# How much faster is a wire driven through a capacitor?

A wire with total resistance $R$ and total capacitance $C$ is fed through a series capacitor $C_s$. This guide derives its slowest pole, its settled swing and its bandwidth, and compares them with those of the same wire connected directly to the source. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. Resistance and capacitance are spread evenly along the wire. The capacitance goes to conductors at fixed potential, and inductance and leakage are left out.
2. Position is the fraction $\xi$ of the length, from $\xi=0$ at the near end to $\xi=1$ at the far end.
3. The far end is open: no current leaves there.
4. An ideal voltage source $v_s(t)$ drives the near end through $C_s$. Before the signal starts, the source is at zero, and the wire and $C_s$ are uncharged.
5. Current $i$ is positive toward the far end. Time dependence is written $e^{st}$, so a decaying mode has negative $s$.

Two ratios carry the whole result:

$$\kappa=\frac{C_s}{C},\qquad \sigma=\frac{\text{settled wire voltage}}{\text{source step}} .$$

Direct drive means that the source is connected to $\xi=0$ without $C_s$.

## Step 1: the wire equation

Ohm's law for a short piece of wire, and conservation of charge on it, read

$$\frac{\partial v}{\partial \xi}=-R\,i,\qquad \frac{\partial i}{\partial \xi}=-C\,\frac{\partial v}{\partial t}.$$

Differentiate the first equation with respect to $\xi$ and insert the second:

$$\frac{\partial^2 v}{\partial \xi^2}=RC\,\frac{\partial v}{\partial t}.$$

For a time dependence $e^{st}$, set $\theta^2=sRC$. The equation becomes $v''=\theta^2 v$, where a prime means $d/d\xi$. The open end requires $v'(1)=0$, which selects

$$v(\xi)=A\cosh[\theta(1-\xi)] .$$

The constant $A$ is the far-end voltage. The current entering the wire is

$$i(0)=-\frac{v'(0)}{R}=\frac{A\,\theta\sinh\theta}{R}.$$

**Predict.** The same current flows through $C_s$. Which equation does that give at the near end?

The voltage across $C_s$ is $v_s-v(0)$, so $i(0)=sC_s\,[v_s-v(0)]$. Since $sC_s=\kappa\theta^2/R$,

$$A\,\theta\sinh\theta=\kappa\theta^2\,(v_s-A\cosh\theta).$$

Divide by $\theta^2$ and solve for the ratio of far-end voltage to source voltage:

$$H(s)=\frac{A}{v_s}=\frac{\kappa}{D},\qquad D=\kappa\cosh\theta+\frac{\sinh\theta}{\theta}.$$

Both terms of $D$ are even in $\theta$. Their power series therefore contain whole powers of $\theta^2=sRC$, and the choice of square root does not matter.

## Step 2: the settled swing

**Predict.** After a source step of height $V$, does the far end settle at $V$, at zero, or between them?

As $s\to0$, $\cosh\theta\to1$ and $\sinh\theta/\theta\to1$. Step 3 shows that all poles of $H$ have negative $s$, so the final-value theorem applies:

$$v_\infty=V\,H(0)=V\,\frac{\kappa}{1+\kappa}=V\,\frac{C_s}{C_s+C}.$$

Charge conservation gives the same value. The conductor formed by the wire and the adjoining plate of $C_s$ has no conducting path to anything else, and its total charge stays zero. In the settled state the wire is at one voltage, so

$$C v_\infty+C_s(v_\infty-V)=0 .$$

Hence

$$\sigma=\frac{\kappa}{1+\kappa},\qquad \kappa=\frac{\sigma}{1-\sigma}.$$

The second form gives the capacitor needed for a chosen swing.

## Step 3: the poles are real and negative

The numerator of $H$ is the constant $\kappa$, so the poles are the zeros of $D$. Before looking for them on the real axis, we must show that there are none elsewhere.

At a zero of $D$, the function $v=\cosh[\theta(1-\xi)]$ satisfies the wire equation with the source held at zero. Its end conditions are

$$v'(1)=0,\qquad v'(0)=sRC_s\,v(0).$$

Multiply $v''=sRC\,v$ by the complex conjugate $\bar v$, integrate from 0 to 1, and integrate the left side by parts:

$$-\bar v(0)v'(0)-\int_0^1 |v'|^2\,d\xi=sRC\int_0^1|v|^2\,d\xi .$$

Insert the near-end condition and solve for $s$:

$$s=-\frac{1}{RC}\;\frac{\int_0^1|v'|^2d\xi}{\int_0^1|v|^2d\xi+\kappa|v(0)|^2}.$$

The right side is real and cannot be positive. It also cannot vanish at a pole, because at $s=0$ we have $D=1+\kappa\neq0$. Every pole therefore has the form

$$s=-\frac{x^2}{RC},\qquad \theta=\mathrm{i}x,\qquad x>0 .$$

**Predict.** What does $D=0$ become when $\theta=\mathrm{i}x$?

With $\cosh \mathrm{i}x=\cos x$ and $\sinh(\mathrm{i}x)/(\mathrm{i}x)=\sin x/x$,

$$\kappa\cos x+\frac{\sin x}{x}=0 .$$

A solution cannot have $\cos x=0$, since $\sin x$ would then have to vanish too. Division by $\cos x$ is allowed and gives

$$\boxed{\tan x=-\kappa x=-\frac{C_s}{C}\,x,\qquad x>0.}$$

The tangent equation also holds at $x=0$. That root describes a constant charge trapped on the isolated wire. It is a natural state of the circuit, but it is not a pole of $H$, and the uncharged start in premise 4 leaves it unexcited.

## Step 4: locating the slowest pole

The slowest pole has the smallest positive $x$, called $x_1$.

**Predict.** Can $x_1$ lie below $\pi/2$?

For $0<x\le\pi/2$, $\kappa\cos x\ge0$ and $\sin x/x>0$. Their sum cannot vanish, so there is no root in this interval.

For $\pi/2<x<\pi$, write the pole equation as

$$\kappa=-\frac{\tan x}{x}.$$

Its derivative is

$$\frac{d\kappa}{dx}=\frac{\sin x\cos x-x}{x^2\cos^2x}<0,$$

because $\sin x\cos x$ is negative in this interval. As $x$ goes from $\pi/2$ to $\pi$, $\kappa$ falls steadily from infinity to zero. Each positive $\kappa$ thus has one root in the interval, and this root is $x_1$.

The two limits follow:

- As $\kappa\to\infty$, $x_1\to\pi/2$ and the decay rate tends to $\pi^2/(4RC)$. In this limit $H\to1/\cosh\theta$, which is the response under direct drive, where $v(0)=v_s$.
- As $\kappa\to0$, $x_1\to\pi$ and the decay rate tends to $\pi^2/(RC)$.

The mode shapes explain the change. Under direct drive the near end is held at the source voltage, and the slowest mode spans a quarter wave. With a vanishing $C_s$ the near end passes no current in the mode, and the slowest mode with zero total charge spans a half wave. Halving the wavelength doubles $x$ and multiplies the decay rate by four.

## Step 5: what a finite swing costs

Define the pole gain as the decay rate of the slowest pole divided by its value under direct drive:

$$G=\frac{x_1^2}{\pi^2/4}=\frac{4x_1^2}{\pi^2}.$$

Step 4 gives $1<G<4$ for every finite positive $\kappa$. The value 4 is a limit in which the swing vanishes.

**Predict.** If the swing is a small fraction $\sigma$ of the source step, how far below 4 can $G$ lie?

Put $x_1=\pi-\delta$ with $0<\delta<\pi/2$. Then $\tan x_1=-\tan\delta$, and the pole equation becomes

$$\tan\delta=\kappa(\pi-\delta).$$

In this range $\tan\delta>\delta$, so $\delta<\kappa(\pi-\delta)$. Collecting the terms in $\delta$ gives

$$\delta<\frac{\kappa}{1+\kappa}\,\pi=\sigma\pi .$$

Therefore $x_1>\pi(1-\sigma)$, and

$$\boxed{4(1-\sigma)^2<G<4 .}$$

The lower bound turns a chosen swing directly into a guaranteed pole gain, without solving the tangent equation.

## Step 6: from the pole to the bandwidth

The slowest pole sets the decay rate at late times. Bandwidth needs its own definition: here it is the frequency at which $\lvert H\rvert^2$ has fallen to half its value at zero frequency.

**Predict.** Must the bandwidth grow by the same factor as the decay rate?

It need not, because all the poles contribute to $H$ at a given frequency. For $s=\mathrm{i}\omega$, define $u$ through

$$\theta=\frac{(1+\mathrm{i})u}{2},\qquad \omega RC=\frac{u^2}{2}.$$

Then $\theta+\bar\theta=u$ and $\theta-\bar\theta=\mathrm{i}u$. The product formulas for hyperbolic functions give

$$\lvert\cosh\theta\rvert^2=\frac{\cosh u+\cos u}{2},\qquad
\lvert\sinh\theta\rvert^2=\frac{\cosh u-\cos u}{2},$$

$$\cosh\theta\,\sinh\bar\theta=\frac{\sinh u-\mathrm{i}\sin u}{2}.$$

Divide the last product by $\bar\theta=(1-\mathrm{i})u/2$. The real part of the quotient is $(\sinh u+\sin u)/(2u)$. With $|\theta|^2=u^2/2$, the squared magnitude of $D$ is

$$\lvert D\rvert^2=\frac{\kappa^2}{2}(\cosh u+\cos u)+\frac{\kappa}{u}(\sinh u+\sin u)+\frac{\cosh u-\cos u}{u^2}.$$

In the power series of each of the three terms, the negative contributions cancel and positive coefficients remain. So $\lvert D\rvert^2$ rises steadily from $(1+\kappa)^2$ at $u=0$, and the half-power condition

$$\lvert D\rvert^2=2(1+\kappa)^2$$

has one positive root $u_h$. The bandwidth is

$$f_h=\frac{u_h^2}{4\pi RC}.$$

The limits of this condition are:

- direct drive, $\kappa\to\infty$: $\cosh u+\cos u=4$;
- vanishing capacitor, $\kappa\to0$: $\cosh u-\cos u=2u^2$.

Solving both and dividing the values of $u_h^2$ gives a limiting bandwidth gain of 3.77. This is less than 4. The fourfold gain belongs to the slowest pole, and the half-power bandwidth has its own, smaller limit.

## Step 7: the energy drawn

**Predict.** When the source steps from zero to $V$, how does the energy it delivers depend on the swing?

The charge passing through the source is the charge that reaches the wire capacitance, $Cv_\infty$. It is delivered at the voltage $V$, so

$$E=CVv_\infty=\sigma CV^2 .$$

Under direct drive $v_\infty=V$ and the energy is $CV^2$. The capacitor therefore lowers the energy drawn per rising step by the same factor $\sigma$ as the swing.

## Numerical illustration: a network-on-chip wire

Take a wire of length 5 mm whose far end is to swing by 100 mV. The model uses an assumed source step of 1 V, an assumed resistance of 100 Ω per mm and an assumed capacitance of 0.2 pF per mm. All results below belong to this model wire.

The totals are $R$ = 500 Ω and $C$ = 1 pF, with $RC$ = 0.500 ns. The swing fraction is $\sigma$ = 0.100, which requires $\kappa=\sigma/(1-\sigma)$ = 0.111 and a series capacitor $C_s$ = 111 fF.

**Predict.** Use the bound of Step 5 to estimate the pole gain before reading the table.

The bound guarantees a gain above 3.24. Solving $\tan x=-\kappa x$ between $\pi/2$ and $\pi$ gives $x_1$ = 2.836, and the half-power condition gives $u_h$ = 3.874.

| Quantity | Direct drive | Through $C_s$ |
|---|---|---|
| Settled swing (mV) | 1000 | 100 |
| Time constant of slowest pole (ps) | 203 | 62.2 |
| Half-power bandwidth (GHz) | 0.774 | 2.39 |
| Energy drawn per rising step (fJ) | 1000 | 100 |

At this swing the slowest pole is faster by a factor $G$ = 3.26, and the half-power bandwidth is larger by a factor of 3.09. The pole gain lies below its vanishing-swing limit of 4, and the bandwidth gain lies below its own vanishing-swing limit of 3.77.

The gain over direct drive is plotted against the swing fraction $\sigma$ for the slowest pole and for the half-power bandwidth, together with the lower bound of Step 5; the vertical line marks the model wire at $\sigma$ = 0.100. Both gains depend on $\sigma$ alone and fall toward 1 as the swing approaches the full source step. The bound follows the pole gain closely at small swings and drops well below it at large ones.

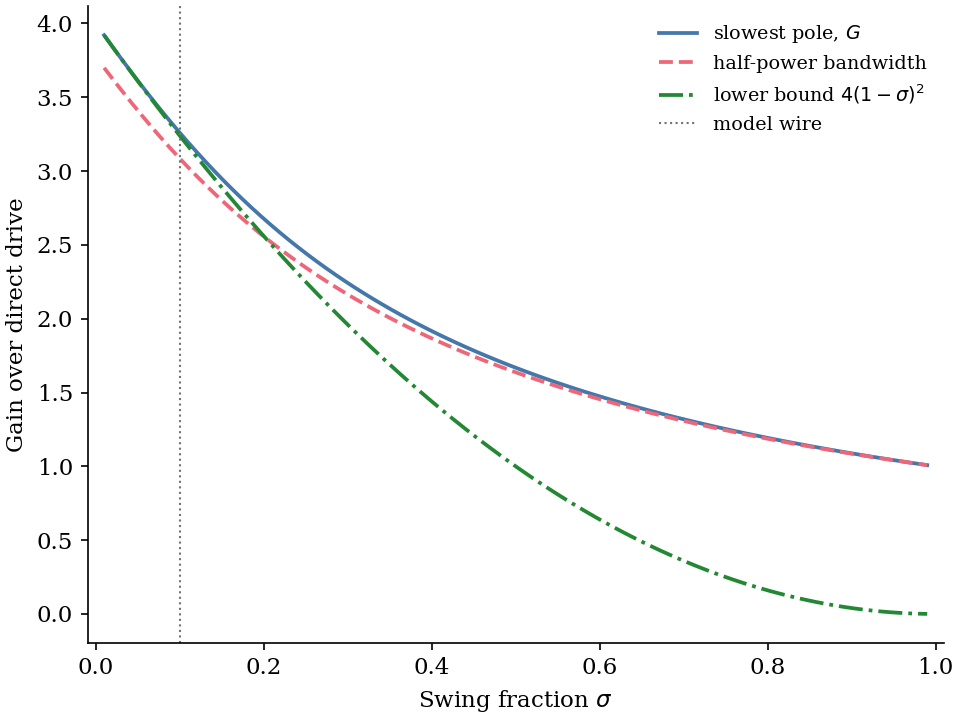

